We want the mobility exponent $\gamma$ of a field-effect transistor, where mobility grows as (overdrive)$^\gamma$ and overdrive is gate voltage $V_G$ minus threshold $V_T$. Integrate the transfer curve from below threshold, then divide by the current to get $H$. Well into the linear regime, $H$ has slope $1/(2+\gamma)$. The curves show what that slope returns in a noise-free drift model with $V_T=8$ V, at three drain voltages $V_D$.

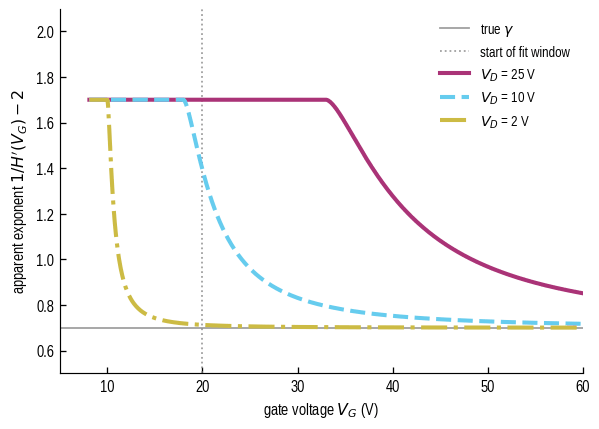

Subtract 8 V from the gate voltage where each curve leaves the upper plateau: the result is its $V_D$. On the plateau the channel is pinched off, and the current carries one extra power of overdrive. The descent depends only on $(V_G-V_T)/V_D$. At the right edge, magenta has a ratio of $52/25\approx2.1$; blue reaches that ratio near 29 V, at the same height.

So the start of the fit window should scale with $V_D$. At the dotted line, yellow has a ratio of $12/2=6$, and its height there sets the error we accept.

**Next measurement: two sweeps on one device**

| $V_D$ | gate step | fit window, if $V_T=8$ V |
|---|---|---|
| 2 V | 0.2 V | 20 to 28.8 V |
| 5 V | 0.5 V | 38 to 60 V |

1. Start both sweeps below threshold. Take $V_T$ from a first fit at 2 V and shift the windows if it isn't 8 V.
2. Fit one straight line to $H$ in each window. Both windows span ratios 6 to 10.4 with 45 points, so the finite-$V_D$ error in $\gamma$ should be the same in both.
3. Repeat the pair, alternating the order, to obtain the scatter.

**Decision.** If the exponents agree within scatter, keep $V_D=2$ V and extend its window to 60 V. If the 5 V sweep gives a clearly lower exponent, suspect contact resistance: a constant one steepens $H$ more at high overdrive. Then compare channel lengths before trusting either value.